CLOSURE TEMPERATURE OF RECESSED COPPER PADS

Statement

Two wafers are joined at their dielectric surfaces at temperature T₀. Two copper pads, of thickness h₁ and h₂, face each other across the bond plane. Their faces lie at depths d₁ and d₂ behind that plane, so that a gap d₁ + d₂ separates them. Write

H = h₁ + h₂, D = d₁ + d₂, Δα = α_Cu − α_d, Λ = (1 + ν)/(1 − ν),

where α_Cu and α_d are the linear expansion coefficients of copper and dielectric and ν is Poisson's ratio of the pads. Under premises 1 to 5 below, the pads touch after a temperature rise

ΔT_c = D / (Λ H Δα − α_d D).   (A)

If the expansion of the recess depth itself is dropped, this becomes

ΔT₀ = D (1 − ν) / [(1 + ν) H Δα],   (B)

and the two are related by

ΔT_c = ΔT₀ / (1 − α_d ΔT₀).   (C)

The closure temperature is T_c = T₀ + ΔT_c. At closure the common face lies at the height

z_c = (1 + α_d ΔT_c)(h₁d₂ − h₂d₁)/H   (D)

above the bond plane, where pad 1 is the lower pad.

Conventions

The z axis points upward and has its origin in the bond plane. The x and y axes lie in that plane. Strains are total strains relative to the state at T₀, tensile stress is positive, and ΔT = T − T₀. The lengths h₁, h₂, d₁ and d₂ are those at T₀. Young's modulus is E.

Premises

1. Each pad sits in a straight opening with a flat floor, at depth h₁ + d₁ below the bond plane for pad 1 and at height h₂ + d₂ above it for pad 2. The two openings have the same cross-section and are aligned, so that they form one straight shaft.

2. Both dielectrics have the same α_d > 0 and expand freely and isotropically. The pressure of the copper does not deform them, and their surfaces stay joined at z = 0.

3. Each pad fills the cross-section of its opening and stays seated on its floor. Walls and floor prescribe the displacement normal to themselves and exert no friction. The pad can therefore slide vertically, while its lateral strain is that of the dielectric.

4. The pads are isotropic and linearly elastic, with E > 0 and 0 ≤ ν < 1/2. They are free of stress at T₀, their faces are flat and free of traction until they touch, and strains are small.

5. The expansion coefficients and elastic constants do not change between T₀ and T_c. Moreover α_Cu > α_d and Λ H Δα > α_d D.

Proof

Step 1. Stress in a pad.

Try a uniform state with equal lateral stresses σ_x = σ_y = σ, vertical stress σ_z = 0 and no shear stress. By premise 3 the lateral strains are

ε_x = ε_y = α_d ΔT.

Hooke's law with thermal strain reads, for the x direction,

ε_x = [σ_x − ν(σ_y + σ_z)]/E + α_Cu ΔT = (1 − ν)σ/E + α_Cu ΔT.

Equating the two expressions for ε_x gives

σ = −E Δα ΔT/(1 − ν).   (1)

For ΔT > 0 this stress is compressive. The pad presses against its walls, so the lateral hold needs no adhesion.

Step 2. The uniform state is the solution.

A uniform stress satisfies equilibrium without body forces. The face is free of traction because σ_z and the shear stresses vanish. On a vertical wall of any orientation the traction is normal to the wall, because the lateral stress is the same in every lateral direction. The condition of no friction is thus met for every shape of cross-section. The floor carries no traction at all.

No other strain state is possible. Let two solutions differ by a displacement Δu, a strain Δε and a stress Δσ. The thermal strain cancels in the difference, so Δσ and Δε obey Hooke's law without a thermal term. The volume integral of Δσ:Δε equals the surface integral of the traction difference times Δu. This surface integral is zero: on the face the traction difference vanishes, and on walls and floor the normal part of Δu and the tangential part of the traction difference both vanish. For E > 0 and 0 ≤ ν < 1/2 the elastic energy density is positive for every nonzero strain, hence Δε = 0. A remaining rigid motion cannot change the height of the face, since the pad stays seated on its flat floor.

Step 3. Vertical strain.

Hooke's law for the z direction, with σ_z = 0 and equation (1), gives

ε_z = −2νσ/E + α_Cu ΔT = α_Cu ΔT + [2ν/(1 − ν)] Δα ΔT.   (2)

Subtract the vertical strain α_d ΔT of the dielectric:

ε_z − α_d ΔT = [1 + 2ν/(1 − ν)] Δα ΔT = [(1 + ν)/(1 − ν)] Δα ΔT = Λ Δα ΔT.   (3)

The factor Λ expresses the lateral hold. For ν = 0 it equals 1, and the pad gains on the dielectric by the plain difference of expansions. As ν approaches 1/2 it approaches 3: stress then leaves the volume unchanged, and the excess expansion suppressed along x and y appears along z.

Step 4. Positions of the two faces.

The floor of pad 1 moves from −(h₁ + d₁) to −(h₁ + d₁)(1 + α_d ΔT). The thickness of the pad becomes h₁(1 + ε_z). Its face therefore lies at

z₁ = −(h₁ + d₁)(1 + α_d ΔT) + h₁(1 + ε_z)
  = −d₁(1 + α_d ΔT) + h₁(ε_z − α_d ΔT)
  = −d₁(1 + α_d ΔT) + h₁ Λ Δα ΔT.   (4)

The same calculation for pad 2, with the direction reversed, gives

z₂ = d₂(1 + α_d ΔT) − h₂ Λ Δα ΔT.   (5)

Both faces stay flat and parallel because the strain is uniform. If one face crosses the bond plane before contact, it enters the other part of the shaft. By premises 1 and 2 that part has the same cross-section at every temperature, so the lateral strain and equations (1) to (5) are unchanged.

Step 5. Closure.

The gap is

g = z₂ − z₁ = D(1 + α_d ΔT) − H Λ Δα ΔT = D − (Λ H Δα − α_d D) ΔT.   (6)

It equals D at ΔT = 0. By premise 5 the bracket is positive, so the gap falls linearly and vanishes at one temperature rise. Setting g = 0 gives (A).

Step 6. The short formula.

Dividing numerator and denominator of (A) by Λ H Δα, and using ΔT₀ = D/(Λ H Δα), gives (C). Premise 5 ensures that α_d ΔT₀ < 1. Multiplying (C) by its denominator gives

ΔT_c − ΔT₀ = α_d ΔT₀ ΔT_c.

The relative amount by which ΔT_c exceeds ΔT₀ is therefore α_d ΔT_c, the thermal strain of the dielectric at closure.

Step 7. Height of the contact plane.

At g = 0, equation (6) gives Λ Δα ΔT_c = (D/H)(1 + α_d ΔT_c). Inserting this in (4) yields

z_c = (1 + α_d ΔT_c)(h₁D/H − d₁) = (1 + α_d ΔT_c)(h₁d₂ − h₂d₁)/H,

because h₁D − d₁H = h₁d₂ − h₂d₁. This is (D), and the proof is complete.

Consequences

Recess budget. If the temperature rise may not exceed ΔT_m, solving g ≤ 0 at ΔT_m for D gives the condition

D ≤ Λ H Δα ΔT_m/(1 + α_d ΔT_m).

The budget applies to the sum of the recesses. Their division between the wafers shifts the contact plane but leaves ΔT_c unchanged.

Lateral size. Pad width and pitch do not enter (A), because the strain found in steps 1 and 2 is independent of the cross-section and because, by premise 2, the copper does not deform the dielectric, so that neighbouring pads do not affect each other.

Elastic range. With σ_z = 0 and equal lateral stresses, the von Mises equivalent stress is |σ|. It grows in proportion to ΔT. Premise 4 therefore requires a yield stress above

|σ_c| = E Δα ΔT_c/(1 − ν).   (7)

Poisson's factor from the constants of a cubic crystal

For a pad modelled as an aggregate of randomly oriented cubic grains, ν is estimated from the crystal constants C₁₁, C₁₂ and C₄₄. Let κ be the bulk modulus and G the shear modulus of the aggregate. The isotropic relation

ν = (3κ − 2G)/[2(3κ + G)]

gives 1 + ν = 9κ/[2(3κ + G)] and 1 − ν = (3κ + 4G)/[2(3κ + G)]. Hence

Λ = 9κ/(3κ + 4G).   (8)

An equal strain along all three axes of a cubic crystal produces an equal stress along them, whatever the orientation. Thus κ = (C₁₁ + 2C₁₂)/3.

For G, let n be a unit vector in crystal axes and s = n₁²n₂² + n₂²n₃² + n₃²n₁². The mean of s over all directions is 1/5. The Voigt estimate assumes equal strain in all grains and averages the stiffness. The longitudinal stiffness along n is C₁₁ − 2(C₁₁ − C₁₂ − 2C₄₄)s. Equating its mean to the isotropic value κ + 4G/3 gives

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5.

The Reuss estimate assumes equal stress and averages the compliance. With compliances S₁₁, S₁₂ and S₄₄, the reciprocal Young's modulus along n is S₁₁ − 2(S₁₁ − S₁₂ − S₄₄/2)s. Equating its mean to 1/(9κ) + 1/(3G), and using S₁₁ − S₁₂ = 1/(C₁₁ − C₁₂), S₁₁ + 2S₁₂ = 1/(C₁₁ + 2C₁₂) and S₄₄ = 1/C₄₄, gives

G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

By Hill's theorem the shear modulus of a statistically isotropic aggregate lies between G_R and G_V. The illustration takes the Hill mean G = (G_R + G_V)/2. Equation (8) shows that Λ falls as G rises, so ΔT₀ and, by (C), ΔT_c rise with G. Inserting G_R and G_V in turn therefore brackets ΔT_c.

Numerical illustration

Consider a model stack of copper pads in SiCN at sub-micron pitch, with h₁ = 500 nm and h₂ = 500 nm, joined at T₀ = 293 K. The recesses are prescribed as d₁ = 2 nm and d₂ = 4 nm. The expansion coefficient of the SiCN is an assumed parameter, α_d = 3 ppm/K. The pads are modelled as a random aggregate of copper grains with these compiled values:

C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa, C₄₄ = 75.7 GPa (room temperature, listed by Blaschke);
α_Cu = 16.5 ppm/K (293 K, listed by Kaye and Laby Online, NPL).

By premise 5 these values are kept constant during heating.

Elastic constants of the aggregate:

κ = 136.9 GPa
G_R = 40.1 GPa, G_V = 54.8 GPa, G = 47.5 GPa
ν = 0.345
Λ = 2.05

With D = 6 nm, H = 1000 nm and Δα = 13.5 ppm/K, formula (B) gives

ΔT₀ = 216.7 K.

Formula (A) gives

ΔT_c = 216.8 K,

which exceeds ΔT₀ by 0.14 K. The closure temperature of the model is

T_c = 510 K.

The Reuss and Voigt moduli bracket the temperature rise between 206 K and 227 K.

At closure each pad has gained 3.00 nm on the dielectric. By (D) the faces meet 1.00 nm above the bond plane, inside the deeper recess. Equation (7) gives a lateral compressive stress of 570 MPa, and the elastic premise requires a yield stress above this value. The closure temperature, the stress and the contact height rest on the assumed α_d and the prescribed recesses, and are results of this model.

The expansion coefficient α_d of the dielectric is varied in the plot of the closure temperature T_c, for total recesses D of 4, 6 and 8 nm. The pad thicknesses h₁ = 500 nm and h₂ = 500 nm, the joining temperature T₀ = 293 K and the copper constants, with the Hill mean for G, are held fixed. T_c rises with α_d, and more steeply for a larger total recess.

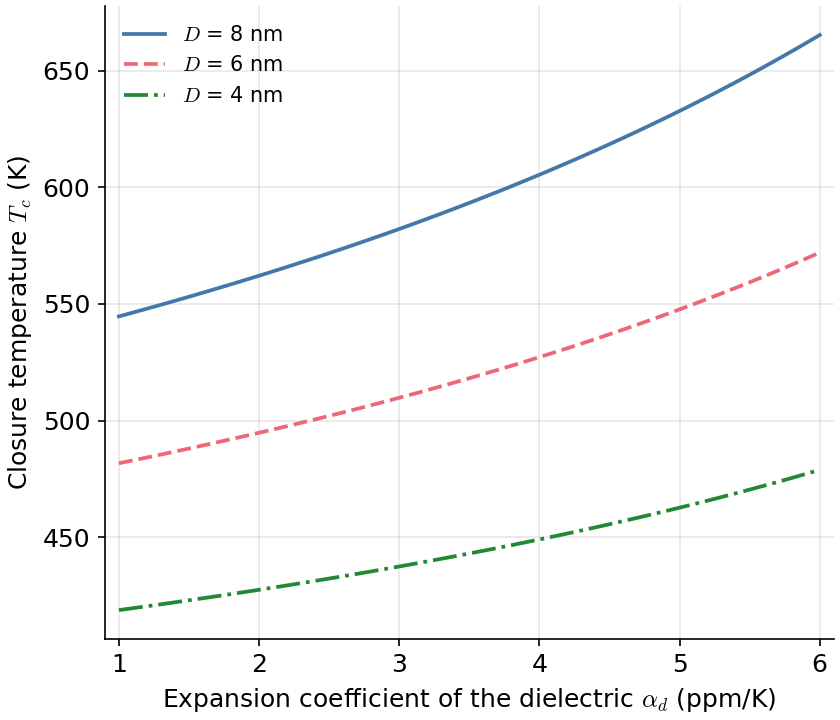

